**Dose gradient across a tilted SiC wafer under an uncollimated scan**

**Problem**

An Al⁺ beam is scanned in two directions about one common pivot point. The scan axis meets the centre of a flat SiC wafer at a throw L = 2 m from the pivot. The wafer has a diameter of 150 mm, and its normal is tilted by θ = 4° from the scan axis.

The reference plane passes through the wafer centre, normal to the scan axis. With the wafer absent, the scan would give this plane a uniform dose D₀ = 10¹⁴ cm⁻² over the whole area that the wafer shadows. Ions travel in straight lines from the pivot, and dose means ions per unit area of the surface they strike.

Find:
(a) the dose D(s) at a distance s from the wafer centre, measured along the wafer, up the tilt towards the source;
(b) the dose at the centre and at the two edges s = ±R, where R is the wafer radius;
(c) the relative dose gradient at the centre, and the edge-to-edge difference it predicts;
(d) the smallest throw for which the highest dose on the wafer is at most 1.01 times the lowest, with the same tilt, wafer and uniform dose on the reference plane at the new throw.

**Solution**

**Step 1. Follow one ray.**

Let x be the distance along the tilt axis, which lies in the wafer. A wafer point (x, s) is s cosθ off the scan axis in the tilt direction, and its distance from the pivot, measured along the scan axis, is L − s sinθ.

*Pause: where does the ray through this point cross the reference plane?*

By similar triangles, both sideways distances scale by L/(L − s sinθ). With u = s sinθ/L, which is dimensionless, the crossing point is

X = x/(1 − u), Y = s cosθ/(1 − u).

**Step 2. Compare areas.**

The ions that strike a small wafer area dx ds are those that would have struck its image on the reference plane. The dose is therefore D₀ times the ratio of image area to wafer area.

*Pause: predict the power of 1/(1 − u) in this ratio. Is it 2?*

Since Y does not depend on x, the area ratio is (∂X/∂x)(dY/ds). The two factors are

∂X/∂x = 1/(1 − u)
dY/ds = cosθ [1/(1 − u) + u/(1 − u)²] = cosθ/(1 − u)².

The power is 3, and the answer to (a) is

**D(s) = D₀ cosθ/(1 − s sinθ/L)³, for s sinθ < L.**

The dose does not depend on x. Neither the ion species nor the wafer material enters, because the premises are purely geometric.

**Step 3. Put in the numbers.**

*Pause: which edge receives more dose?*

The denominator shrinks as s grows, so the edge nearer the source does. At that edge u has the value

a = R sinθ/L = (75 mm × 0.06976)/(2000 mm) = 0.002616.

The doses for (b) are:

- Centre: D₀ cosθ = 9.9756 × 10¹³ cm⁻²
- Near edge, s = +R: D₀ cosθ/(1 − a)³ = 1.0054 × 10¹⁴ cm⁻²
- Far edge, s = −R: D₀ cosθ/(1 + a)³ = 9.8978 × 10¹³ cm⁻²

Relative to the centre, the near edge is 0.7889 % higher and the far edge is 0.7807 % lower.

**Step 4. Find the gradient.**

*Pause: does the factor cosθ affect the relative gradient?*

It cancels when D(s) is divided by the centre dose D(0). Expanding the remaining factor gives

D(s)/D(0) = 1/(1 − u)³ = 1 + 3u + 6u² + …

The relative gradient at the centre is therefore

(1/D) dD/ds at s = 0 = **3 sinθ/L** = 3 × 0.06976/(2 m) = 0.1046 m⁻¹,

or 0.1046 % per cm. Multiplied by the diameter, it predicts an edge-to-edge difference of 1.570 % of the centre dose. The doses of Step 3 give 1.570 %. The two differ by a fraction 2.3 × 10⁻⁵ of the difference itself, because the u² terms at the two edges are equal and cancel on subtraction.

**Step 5. Choose the throw.**

The dose rises steadily with s, so its extremes on the wafer lie at s = ±R. Their ratio is

D(R)/D(−R) = [(1 + a)/(1 − a)]³,

which is 1.0158 at the present throw.

*Pause: should the throw be longer or shorter to bring this down to 1.01?*

A longer throw reduces a, and with it the ratio. Set the ratio equal to the limit q = 1.01 and let k = q^(1/3). Then

(1 + a)/(1 − a) = k, so a = (k − 1)/(k + 1) = 0.001658.

Since a = R sinθ/L, the smallest throw is

L = R sinθ/a = (0.075 m × 0.06976)/0.001658 = **3.15 m**.

Each curve falls steeply at short throws and flattens at long ones. Plotted is the dose ratio D(R)/D(−R) against the throw L for three tilts, with the wafer diameter held at 150 mm. The curve for θ = 4° meets the limit q at L = 3.15 m, and a larger tilt needs a longer throw to meet the same limit.

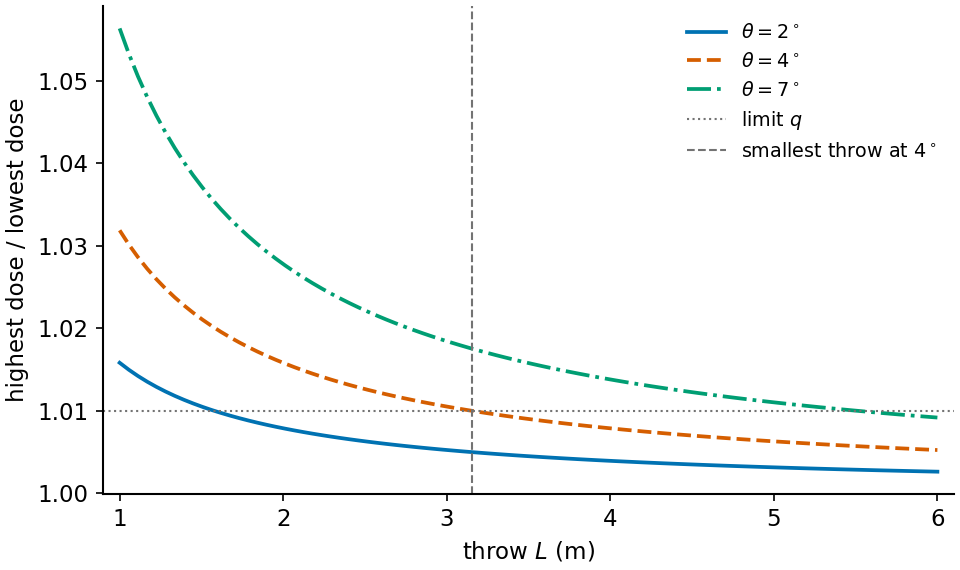

